# Does a steeply tapered via still have the geometric-mean radius?

**Question**

A metal via in thinned silicon is a truncated cone with an insulating side wall. Its narrow rim has radius $a_1=$ 2 µm, its wide rim has radius $a_2=$ 10 µm, and the planes of the two rims lie $L=$ 5 µm apart. These dimensions hold at the operating temperature of 400 K.

Each contact is a perfect conductor. Its face is part of a sphere centred on the apex of the cone and passes through the rim, so it meets the side wall at a right angle. The metal fills the space between the two faces.

For the metal I use a model with

$$\rho(T)=\rho_{\rm ref}\,[1+\beta(T-T_{\rm ref})],$$

with an assumed resistivity $\rho_{\rm ref}=$ 2 × 10⁻⁸ Ω m at $T_{\rm ref}=$ 300 K and an assumed coefficient $\beta=$ 0.004 K⁻¹.

What is the DC resistance between the contacts? May I replace the via by a cylinder of length $L$ and radius $\sqrt{a_1a_2}$?

---

**Answer**

No. The cylinder gives 2.23 mΩ, while the via has 3.22 mΩ. The correct formula is

$$\boxed{R=\frac{\rho}{\pi a_1a_2}\,\frac{L+s}{2}},\qquad s=\sqrt{L^2+(a_2-a_1)^2}.$$

The geometric mean of the radii stays, but the length becomes the average of the axial length $L$ and the slant length $s$ of the wall.

Throughout, the metal is uniform, isotropic and ohmic, the current is steady, and $a_2>a_1$. The half-angle $\theta$ of the cone is measured from its axis to its wall, so

$$\tan\theta=\frac{a_2-a_1}{L},\qquad s=\frac{L}{\cos\theta}.$$

Here $\theta=$ 58.0°.

## Wrong attempt: a stack of flat discs

**This attempt gives a wrong resistance for the steep via.**

Let $x$ be the axial distance from the plane of the narrow rim. The radius of the cone at $x$ is

$$a(x)=a_1+\frac{a_2-a_1}{L}\,x. \tag{1}$$

Treat each slice as a disc of thickness $dx$ and area $\pi a(x)^2$:

$$dR=\frac{\rho\,dx}{\pi a(x)^2}. \tag{2}$$

Add the discs in series:

$$R_{\rm disc}=\int_0^L\frac{\rho\,dx}{\pi a(x)^2}
=\frac{\rho}{\pi}\,\frac{L}{a_2-a_1}\left(\frac1{a_1}-\frac1{a_2}\right)
=\frac{\rho L}{\pi a_1a_2}. \tag{3}$$

The resistivity at 400 K is 2.80 × 10⁻⁸ Ω m, so the attempt ends with $R_{\rm disc}=$ 2.23 mΩ and an effective radius $\sqrt{a_1a_2}=$ 4.47 µm.

## The symptom: metal without resistance

Keep both rim radii and let $L\to0$. Equation (3) then gives $R_{\rm disc}\to0$.

Now look at the body itself. The half-angle tends to $\pi/2$, and the radii of the contact faces, $a_1/\sin\theta$ and $a_2/\sin\theta$, tend to $a_1$ and $a_2$. The metal becomes a hemispherical shell with an insulated flat base. Current flows radially through hemispheres of area $2\pi r^2$, so

$$R_{\rm shell}=\int_{a_1}^{a_2}\frac{\rho\,dr}{2\pi r^2}
=\frac{\rho}{2\pi}\left(\frac1{a_1}-\frac1{a_2}\right). \tag{4}$$

With the radii and resistivity of the question this is 1.78 mΩ. The disc formula assigns zero resistance to the same shell. The integral in (3) is correct, so the fault lies in what was integrated.

## The faulty line

The faulty line is **(2)**. The resistances of thin slices add in series when the surfaces between the slices are equipotentials. Line (2) takes the flat cross-sections as equipotentials and lets a current $I$ cross them with the uniform axial density

$$\mathbf J_{\rm disc}=\frac{I}{\pi a(x)^2}\,\hat{\mathbf x}.$$

This density fails two conditions.

**At the wall.** No current may cross the insulation. The outward unit normal of the wall has the component $\cos\theta$ away from the axis and $-\sin\theta$ along $\hat{\mathbf x}$. Hence

$$\mathbf J_{\rm disc}\cdot\hat{\mathbf n}=-\frac{I\sin\theta}{\pi a^2}\neq0.$$

For this via the normal component has 0.848 times the magnitude of the full density: current would enter through the insulation.

**In the metal.** A steady current has zero divergence, but here

$$\nabla\cdot\mathbf J_{\rm disc}=\frac{d}{dx}\frac{I}{\pi a^2}=-\frac{2I\tan\theta}{\pi a^3}\neq0.$$

Both defects vanish as $\theta\to0$ at fixed $a$ and $I$. In the steep via the current has to spread sideways, and line (2) leaves out that motion.

The limits $0$ and $L$ in (3) carry the same assumption, since they replace the spherical contact faces by the flat planes of the rims.

## Mended derivation: slice along spheres

Put the origin at the apex and let $r$ be the distance from it. The contact faces are $r=r_1$ and $r=r_2$, with

$$r_1=\frac{a_1}{\sin\theta},\qquad r_2=\frac{a_2}{\sin\theta}.$$

**Step 1: the potential.** Try

$$\phi=A+\frac{B}{r}.$$

It satisfies Laplace's equation in the metal, because $r^2\,d\phi/dr=-B$ is constant. It is constant on each contact face, and $A$ and $B$ can be chosen to match the two contact potentials. Its gradient is radial and therefore parallel to the wall, so no current crosses the insulation.

No second potential meets these conditions. If $u$ is the difference of two solutions, then $u=0$ on the contacts and $\partial u/\partial n=0$ on the wall. Green's identity gives

$$\int|\nabla u|^2\,dV=\oint u\,\frac{\partial u}{\partial n}\,dS=0,$$

so $u$ is constant, and its value on the contacts makes it zero.

The equipotentials are thus spherical caps. On a flat cross-section that lies wholly in the metal, $r$ grows from axis to wall by the factor $1/\cos\theta$, so the term $B/r$ at the wall is $\cos\theta=$ 0.530 times its value on the axis. This is the variation that line (2) suppressed.

**Step 2: the area.** With $\vartheta$ the angle from the axis, a cap of radius $r$ has the area

$$S(r)=\int_0^\theta2\pi r^2\sin\vartheta\,d\vartheta=2\pi r^2(1-\cos\theta).$$

**Step 3: the series sum.** The current crosses each cap at a right angle and with uniform density. The shells between neighbouring caps therefore add:

$$R=\int_{r_1}^{r_2}\frac{\rho\,dr}{S(r)}
=\frac{\rho}{2\pi(1-\cos\theta)}\left(\frac1{r_1}-\frac1{r_2}\right). \tag{5}$$

**Step 4: back to rim radii.** From the definitions of $r_1$, $r_2$ and $\theta$,

$$\frac1{r_1}-\frac1{r_2}=\sin\theta\,\frac{a_2-a_1}{a_1a_2}
=\frac{L\sin^2\theta}{a_1a_2\cos\theta}.$$

Insert this in (5) and use $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$:

$$R=\frac{\rho L}{\pi a_1a_2}\,\frac{1+\cos\theta}{2\cos\theta}
=\frac{\rho}{\pi a_1a_2}\,\frac{L+s}{2}. \tag{6}$$

**Two limits.** For $L\to0$ at fixed radii, $s\to a_2-a_1$, and (6) becomes the shell resistance (4), so the symptom is gone. For $a_2\to a_1$ at fixed $L$, $s\to L$, and (6) becomes $\rho L/(\pi a_1^2)$, the resistance of a cylinder.

As $L\to0$, the disc formula drops to zero, while the correct resistance (6) meets the shell value of 1.78 mΩ. Both are plotted against $L$ for the model metal at 400 K, with the rim radii held at 2 µm and 10 µm. The gap between them narrows as the via gets longer.

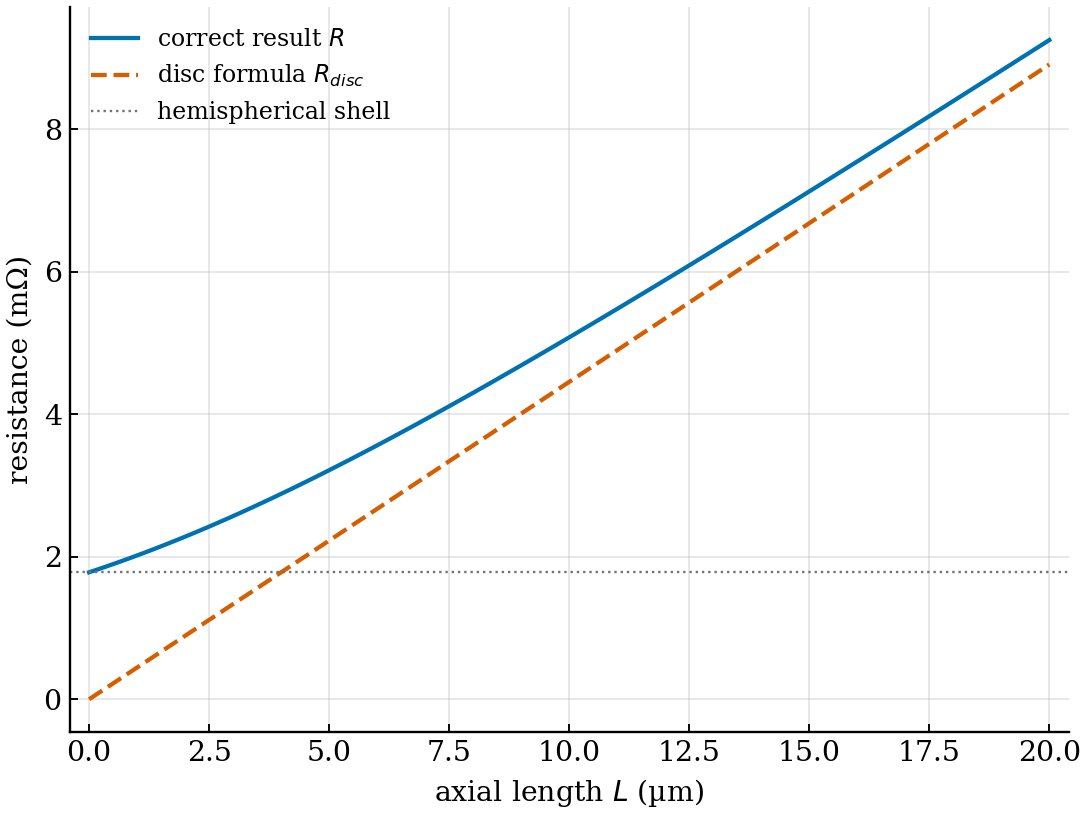

## Size of the error

The fraction of the true resistance that the disc formula misses is

$$\frac{R-R_{\rm disc}}{R}=\frac{s-L}{s+L}=\frac{1-\cos\theta}{1+\cos\theta}=\tan^2\frac{\theta}{2}. \tag{7}$$

The resistivity cancels, so the temperature correction neither causes nor cures this error. At 400 K the via of the question gives:

- slant length $s=$ 9.43 µm;
- disc formula: 2.23 mΩ;
- correct result: 3.22 mΩ;
- missing resistance: 0.988 mΩ, or 30.7 % of the correct value.

A cylinder of length $L$ with the correct resistance has the radius

$$a_{\rm eff}=\sqrt{a_1a_2\,\frac{2L}{L+s}},$$

which is 3.72 µm instead of 4.47 µm.

The next table keeps the rim radii, the temperature and the model metal, and stretches the via:

| $L$ (µm) | $\theta$ (degrees) | $R_{\rm disc}$ (mΩ) | $R$ (mΩ) | missing share (%) |
|---:|---:|---:|---:|---:|
| 5 | 58.0 | 2.23 | 3.22 | 30.7 |
| 20 | 21.8 | 8.91 | 9.26 | 3.71 |
| 80 | 5.71 | 35.7 | 35.7 | 0.249 |

Since $\sqrt{1+\tan^2\theta}\le1+\tfrac12\tan^2\theta$, equation (6) also gives

$$1\le\frac{R}{R_{\rm disc}}\le1+\frac{\tan^2\theta}{4}.$$

This is the sense in which a slender cone has the geometric-mean radius: the correction vanishes with the square of the wall's slope.

## If the contact faces are flat

Suppose the contacts are instead flat equipotential discs in the planes of the rims. Equation (6) then no longer applies, because its equipotentials do not match the contacts. Two minimum principles still enclose the resistance $R_{\rm flat}$.

**Lower bound.** By Dirichlet's principle, among all potentials with the prescribed contact values, differing by $V$, the true one minimises $\int|\nabla\phi|^2/\rho\,dV$, and the minimum is $V^2/R_{\rm flat}$. The trial potential with

$$\frac{d\phi}{dx}=\frac{V a_1a_2}{L\,a(x)^2}$$

gives $V^2\pi a_1a_2/(\rho L)=V^2/R_{\rm disc}$. Hence $R_{\rm flat}\ge R_{\rm disc}$.

**Upper bound.** By Thomson's principle, among all divergence-free current densities that carry the total current $I$ between the contacts and do not cross the wall, the true one minimises $\int\rho|\mathbf J|^2dV$, and the minimum is $I^2R_{\rm flat}$. With $\varpi$ the distance from the axis, take

$$J_x=\frac{I}{\pi a^2},\qquad J_\varpi=\frac{I\varpi\tan\theta}{\pi a^3}.$$

The sideways part cancels the divergence found above, and at $\varpi=a$ the current runs along the wall. The average of $\varpi^2$ over a cross-section is $a^2/2$, so the dissipation exceeds $I^2R_{\rm disc}$ by the factor $1+\tfrac12\tan^2\theta$. Together,

$$R_{\rm disc}\le R_{\rm flat}\le R_{\rm disc}\left(1+\frac{\tan^2\theta}{2}\right).$$

For $L=$ 5 µm the bounds are 2.23 mΩ and 5.08 mΩ. For $L=$ 80 µm they are 35.65 mΩ and 35.83 mΩ. With flat contacts, too, the disc formula becomes correct as $\tan\theta\to0$.